# How does the X-ray critical angle of a silicon layer respond?

An X-ray beam of 8 keV meets a flat model silicon layer with an assumed density of 5 × 10²² atoms per cm³. How does the critical glancing angle $\theta_c$ change when one condition changes?

## The result to use

Let $N$ be the density of randomly placed, uncorrelated scatterers. With time factor $e^{-i\omega t}$, each sends out $f(\theta)e^{ikr}/r$. A thin sheet of thickness $t$ adds to a unit plane wave, at distance $x$ with $kx\gg1$,

$$2\pi N t f(0)\int_x^\infty e^{ikr}\,dr=\frac{2\pi i N t f(0)}{k}\,e^{ikx}.$$

Here $f$ is smooth, the endpoint $r=x$ selects the forward direction, and weak damping removes the upper limit. Matching the factor $1+2\pi iNtf(0)/k$ to $1+i(n-1)kt$ gives, to first order in $Nf(0)/k^2$,

$$n^2=1+\frac{4\pi N f(0)}{k^2}.$$

For a nonrelativistic particle of mass $m$, the same index follows from the optical potential $U=-2\pi\hbar^2Nf(0)/m$. The coherent intensity decays as $e^{-2k\,\mathrm{Im}(n)\,x}=e^{-N\sigma_{\rm tot}x}$, by the optical theorem $\sigma_{\rm tot}=4\pi\,\mathrm{Im}f(0)/k$.

For the X-rays, treat all $Z$ electrons of an atom as free and neglect absorption. Then $f(0)=-b$ with $b=r_eZ$, where $r_e$ is the classical electron radius. Total reflection starts at $\cos\theta_c=n$, so for small angles

$$\theta_c=\lambda\sqrt{\frac{Nb}{\pi}}\propto\frac{\sqrt{NZ}}{E}.$$

With $Z=$ 14, the starting angle is 3.8834 mrad.

## Predict by reasoning

For small changes,

$$\frac{\Delta\theta_c}{\theta_c}\approx-\frac{\Delta E}{E}+\frac{\Delta N}{2N}+\frac{\Delta Z}{2Z}.$$

1. **Photon energy raised to 10 keV.** The wavelength shrinks, so the angle falls. This step is large, so use the ratio $E_{\rm old}/E_{\rm new}=4/5$ directly.
2. **Density multiplied by 1.05.** More electrons per volume lower $n$, so the angle rises by half the relative density change.
3. **A fraction 0.1 of the atoms replaced by carbon, at fixed $N$.** Amplitudes add, so $Z$ becomes the mean over the atoms. Carbon has $Z=$ 6, so the mean and the angle fall.
4. **Layer heated by 100 K, expanding freely.** The volume grows by about $3\alpha\Delta T$, so the angle falls by about $\tfrac32\alpha\Delta T$. The linear expansion coefficient is $\alpha=$ 2.6 ppm/K (compiled value for Si at 293 K, Kaye and Laby Online), held constant over the interval.

## Check by calculation

Now insert each changed value into the full formula for $\theta_c$. For heating, $N$ is divided by $(1+\alpha\Delta T)^3$. Positive percentages mean a larger angle.

| Change | Predicted change (%) | New $\theta_c$ (mrad) | Calculated change (%) |
|---|---:|---:|---:|
| Higher energy | −20 | 3.1068 | −20 |
| Higher density | 2.50 | 3.9793 | 2.47 |
| Carbon substitution | −2.86 | 3.7709 | −2.90 |
| Heating | −0.0390 | 3.8819 | −0.0390 |

The first change differs in kind from the other three. The normal wave number at the critical angle is

$$k\theta_c=\sqrt{4\pi Nb},$$

which does not contain the photon energy. Raising $E$ changes the angle but leaves this quantity fixed; changing density, composition or temperature shifts it by the same percentage as the angle.

The relative change of either $E$ or $N$ is varied, and the resulting change of $\theta_c$ is plotted from the full formula and from the small-change estimate; the other quantities stay at their starting values among $E=$ 8 keV, $N=$ 5 × 10²² cm⁻³ and $Z=$ 14. At the marked energy step of 25%, the linear estimate gives −25% instead of −20%, which is why the ratio was used there. For density, the two curves stay much closer together.

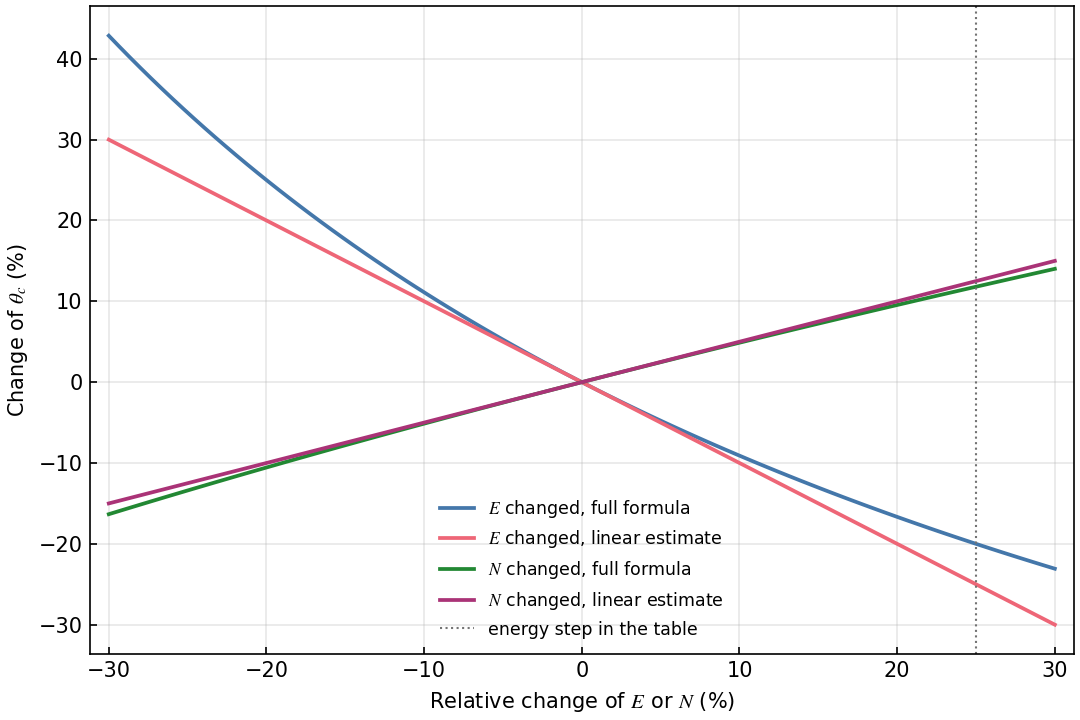

